Dear colleague,

The nonvolatile residue on a spin-dried wafer is set by the competition between two ways of losing liquid: centrifugal outflow, which carries solute with it, and evaporation, which leaves solute behind. I derive below the mass left per unit area and the drying time, and then evaluate both for your case of 100 ppb of dissolved silica in water at 1500 rpm.

My premises are the following four, and they define the range of validity of the result.

\begin{enumerate}
\item A flat, horizontal wafer turns at constant angular velocity $\omega$ about a vertical axis. In the rotating frame, $r$ is the distance from the axis and $z$ the height above the wafer. At $t=0$ the supply of liquid has stopped and the film has uniform thickness $h_0$. The flow is axisymmetric, liquid leaves the rim without affecting the film farther in, and the film stays continuous until its thickness $h$ reaches zero.

\item The solvent evaporates at a rate $e>0$, defined as the volume of liquid lost per unit area and time. This rate has the dimension of a velocity and is the same at all positions and times.

\item The liquid is incompressible and Newtonian, with constant density $\rho$ and kinematic viscosity $\nu$. It does not slip on the wafer, and the gas exerts no shear stress on it. I take $\omega h_0^2/\nu\ll1$ and $eh_0/\nu\ll1$ and use the lubrication approximation, in which the Coriolis force and the acceleration relative to the wafer are dropped and the viscous force comes from the velocity gradient across the film.

\item The solute is nonvolatile and leaves $\rho$, $\nu$ and $e$ unchanged. Its concentration $c$, a mass per unit volume of liquid, starts at the uniform value $c_0$. It stays dissolved until the film has dried, the wafer neither takes it up nor releases it before then, and the film is well mixed, meaning that $c$ is independent of $z$.
\end{enumerate}

You can attach a number to the premise of good mixing. Liquid moves toward the free surface at speed $e$ relative to that surface, and no solute crosses it. With a solute diffusivity $D$, the advective and diffusive fluxes must therefore cancel there, so that $ec=D\,\partial c/\partial z$. The relative gradient at the surface, measured on the scale of the film thickness, is then $(h/c)\,\partial c/\partial z=eh/D$. Since the film thins, this quantity is largest at the start, and I take the well-mixed film to mean the limit $eh_0/D\ll1$.

I begin with the flow. In a film of uniform thickness the hydrostatic pressure does not depend on $r$, and the flat surface contributes no capillary pressure. The radial momentum equation thus reduces to a balance of viscous and centrifugal forces per unit mass. For the radial velocity $u$, with the boundary conditions of the third premise,
\begin{equation}
\nu\frac{\partial^2u}{\partial z^2}=-\omega^2r,\qquad
u\big|_{z=0}=0,\qquad
\frac{\partial u}{\partial z}\bigg|_{z=h}=0 .
\end{equation}
One integration, with the condition at the free surface, gives $\partial u/\partial z=\omega^2r(h-z)/\nu$. A second, with the condition at the wafer, gives
\begin{equation}
u=\frac{\omega^2r}{\nu}\left(hz-\frac{z^2}{2}\right).
\end{equation}
The volume flowing outward per unit time and per unit length of circumference is
\begin{equation}
q=\int_0^h u\,dz=\frac{\omega^2r}{\nu}\left(\frac{h^3}{2}-\frac{h^3}{6}\right)=\frac{\omega^2rh^3}{3\nu}.
\label{eq:flux}
\end{equation}

A ring between $r$ and $r+dr$ holds the volume $2\pi rh\,dr$. Per unit time it loses $2\pi\,[\partial(rq)/\partial r]\,dr$ by net outflow and $2\pi re\,dr$ by evaporation, so
\begin{equation}
\frac{\partial h}{\partial t}+\frac1r\frac{\partial(rq)}{\partial r}=-e .
\end{equation}
When $h$ is independent of $r$, Eq.~\eqref{eq:flux} makes $rq$ proportional to $r^2$, and the outflow term equals $2\omega^2h^3/(3\nu)$ at every radius. A uniform film therefore stays uniform, and it thins according to
\begin{equation}
\frac{dh}{dt}=-ah^3-e,\qquad a=\frac{2\omega^2}{3\nu}.
\label{eq:thin}
\end{equation}

Next I apply the same bookkeeping to the solute, whose mass per unit wafer area is $M=ch$. Because $c$ is independent of $z$, the flow carries the solute flux $\int_0^h cu\,dz=cq$. Evaporation removes none, and there is no radial diffusion while $c$ is independent of $r$. Hence
\begin{equation}
\frac{\partial M}{\partial t}+\frac1r\frac{\partial(rcq)}{\partial r}=0 .
\end{equation}
For uniform $c$ the second term is $ach^3$, again the same at every radius. The concentration thus stays uniform too, and
\begin{equation}
\frac{dM}{dt}=-ach^3=-ah^2M .
\label{eq:solute}
\end{equation}
If you expand $dM/dt=c\,dh/dt+h\,dc/dt$ and insert Eq.~\eqref{eq:thin}, the outflow terms cancel and leave $h\,dc/dt=ec$. Outflow lowers $M$ without changing $c$, whereas evaporation raises $c$ without changing $M$.

Equation~\eqref{eq:thin} gives $dh/dt\le-e$, so the thickness falls monotonically and reaches zero in a finite time. I may therefore use $h$ as the independent variable. Dividing Eq.~\eqref{eq:solute} by Eq.~\eqref{eq:thin} yields
\begin{equation}
\frac{d\ln M}{dh}=\frac{ah^2}{ah^3+e}=\frac13\,\frac{d}{dh}\ln\left(ah^3+e\right).
\end{equation}
Integration from the initial state, in which $M=c_0h_0$, gives
\begin{equation}
M(h)=c_0h_0\left(\frac{ah^3+e}{ah_0^3+e}\right)^{1/3}.
\label{eq:path}
\end{equation}
The residue $M_d$ on the dry wafer is the value at $h=0$:
\begin{equation}
\boxed{M_d=\frac{c_0h_0}{\left(1+ah_0^3/e\right)^{1/3}}}
\label{eq:residue}
\end{equation}
It is proportional to $c_0$ and independent of the position on the wafer.

To see its limits, define the thickness $h_*$ at which outflow and evaporation thin the film equally fast, $ah_*^3=e$, and measure the initial thickness in that unit:
\begin{equation}
h_*=\left(\frac ea\right)^{1/3},\qquad H=\frac{h_0}{h_*},\qquad
M_d=\frac{c_0h_0}{(1+H^3)^{1/3}}=\frac{c_0h_*}{(1+H^{-3})^{1/3}} .
\label{eq:scaled}
\end{equation}
For a thin initial film, $H\to0$, the ratio $M_d/(c_0h_0)$ tends to one: all the solute stays. For a thick initial film, $H\to\infty$, the residue tends to
\begin{equation}
M_\infty=c_0\left(\frac ea\right)^{1/3}=c_0\left(\frac{3\nu e}{2\omega^2}\right)^{1/3}.
\label{eq:thick}
\end{equation}
The wafer then keeps as much solute as a layer of the original liquid of thickness $h_*$ contains. Here ``thick'' means $h_0\gg h_*$ with the inequalities on $h_0$ stated above still satisfied. The convex function $(1+y)^{-1/3}$ lies above its tangent $1-y/3$ at $y=0$, so that, with $y=H^{-3}$,
\begin{equation}
1-\frac{1}{3H^3}<\frac{M_d}{M_\infty}<1 .
\label{eq:bound}
\end{equation}
You therefore need no precise value of $h_0$ once it is several times $h_*$. By Eq.~\eqref{eq:thick}, the thick-film residue varies as $\omega^{-2/3}$ at fixed $e$ and as $e^{1/3}$ at fixed $\omega$: faster evaporation leaves more residue. If your evaporation rate changes from run to run as $\omega^p$, the two dependences combine to $M_\infty\propto\omega^{(p-2)/3}$.

The scaled residue $M_d/M_\infty=H/(1+H^3)^{1/3}$ is plotted against $H$ on logarithmic axes, together with its thin-film and thick-film limits; this one curve holds for all $\omega$, $\nu$, $e$ and $c_0$ within the premises. It departs most from the limits where they meet, at $h_0=h_*$, and has the value 0.794 there. At $h_0=3h_*$ the residue is already within 1.2 percent of $M_\infty$, so a thicker initial film leaves you hardly any more.

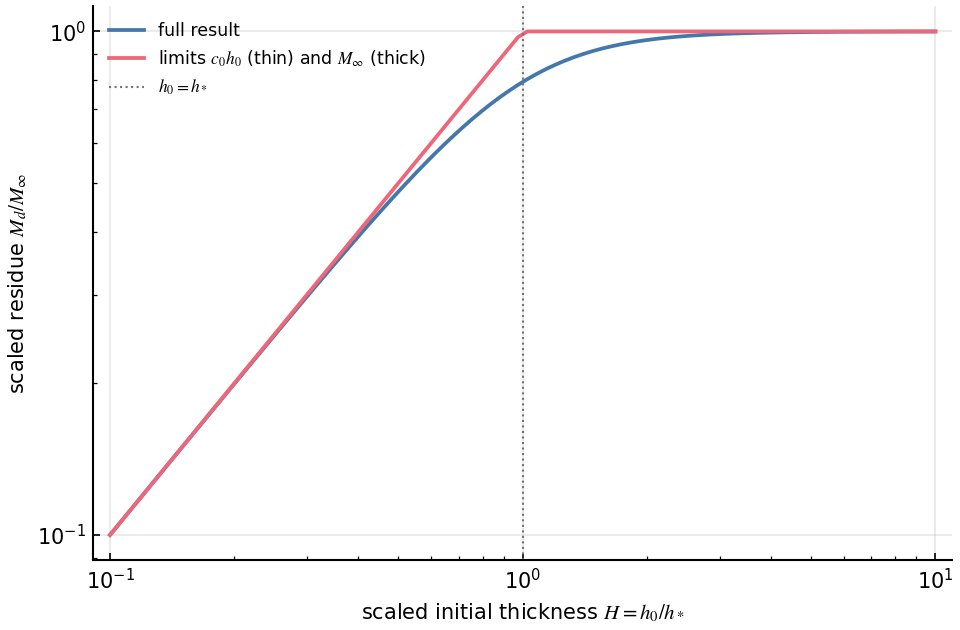

The concentration $M/h$ grows without bound as $h\to0$, so I now relax the premise that the solute stays dissolved to the end. Suppose that, below a thickness $h_s=x_sh_*<h_0$, any part of it may attach to the wafer, equally at all positions, with Eq.~\eqref{eq:thin} unchanged. The dissolved concentration then remains independent of $r$. Let $M$ count dissolved and attached solute together. The outflow acts on the dissolved part, which lies between $0$ and $M$, so that $-ah^2M\le dM/dt\le0$. Integrating these inequalities from $h_s$ to dryness puts the final mass $M_f$ between $M_d$ and $M(h_s)$, and Eq.~\eqref{eq:path} gives
\begin{equation}
M_d\le M_f\le M_d\left(1+x_s^3\right)^{1/3}.
\label{eq:late}
\end{equation}
Attachment that begins at small $x_s$ thus raises the residue by a fraction of at most $x_s^3/3$.

The drying time $t_d$ follows by separating variables in Eq.~\eqref{eq:thin} and putting $x=h/h_*$:
\begin{equation}
t_d=\int_0^{h_0}\frac{dh}{ah^3+e}=\frac{h_*}{e}\,G(H),\qquad
G(H)=\int_0^H\frac{dx}{1+x^3}.
\label{eq:time}
\end{equation}
The partial fractions
\begin{equation}
\frac{1}{1+x^3}=\frac{1}{3(1+x)}-\frac{2x-1}{6(x^2-x+1)}+\frac{1}{2(x^2-x+1)}
\end{equation}
integrate to two logarithms and an arctangent. With the constant fixed by $G(0)=0$,
\begin{equation}
G(H)=\frac16\ln\frac{(1+H)^2}{H^2-H+1}
+\frac{1}{\sqrt3}\left(\arctan\frac{2H-1}{\sqrt3}+\frac\pi6\right).
\end{equation}
As $H\to\infty$ the logarithm vanishes and the arctangent tends to $\pi/2$, so $G\to2\pi/(3\sqrt3)$. Since $h_*/e=1/(ah_*^2)$, the drying time of a thick film tends to $t_\infty=2\pi/(3\sqrt3\,ah_*^2)$. Solving this for $h_*$ and inserting the result in $M_\infty=c_0h_*$ eliminates the evaporation rate:
\begin{equation}
M_\infty=c_0\left(\frac{\pi\nu}{\sqrt3\,\omega^2t_\infty}\right)^{1/2}.
\label{eq:clock}
\end{equation}
You can thus predict the thick-film residue from the drying time without measuring $e$ separately.

For the numerical illustration I take your 100 ppb as a mass fraction of SiO$_2$, with a mass of 60.08 amu per formula unit, and your 1500 rpm, which is $\omega=157\ \mathrm{rad/s}$. I represent the water film by a model with the assumed values $\rho=1\ \mathrm{g/cm^3}$, $\nu=1\ \mathrm{mm^2/s}$, $e=0.5\ \mu\mathrm{m/s}$, $D=1000\ \mu\mathrm{m^2/s}$ and $h_0=20\ \mu\mathrm{m}$; the results below belong to this model. The three parameters that the premises require to be small are
\begin{equation}
\frac{\omega h_0^2}{\nu}=0.063,\qquad
\frac{eh_0}{\nu}=1.0 \times 10^{-5},\qquad
\frac{eh_0}{D}=0.010,
\end{equation}
each below one tenth. The initial concentration is $c_0=0.100\ \mathrm{g/m^3}$, and Eqs.~\eqref{eq:thin} and \eqref{eq:scaled} give
\begin{equation}
a=0.0164\ \mu\mathrm{m^{-2}\,s^{-1}},\qquad
h_*=3.12\ \mu\mathrm{m},\qquad H=6.41.
\end{equation}
By Eq.~\eqref{eq:time} the film dries in $7.47$ s, against the thick-film limit $t_\infty=7.55$ s that enters Eq.~\eqref{eq:clock}. Of the initial load $c_0h_0=2.00 \times 10^{-10}\ \mathrm{g/cm^2}$, the outflow removes $84.4$ percent, and Eq.~\eqref{eq:residue} leaves
\begin{equation}
M_d=3.12 \times 10^{-11}\ \mathrm{g/cm^2}.
\end{equation}
This lies $0.13$ percent below $M_\infty$, within the bound \eqref{eq:bound}. If attachment to the wafer sets in at an assumed $x_s=0.1$, where the concentration has reached $9.99$ times its initial value, Eq.~\eqref{eq:late} limits the increase to $0.0333$ percent. Dividing $M_d$ by the mass of a formula unit, you obtain for the model a coverage of $3.12 \times 10^{11}$ SiO$_2$ units per square centimetre of dried wafer.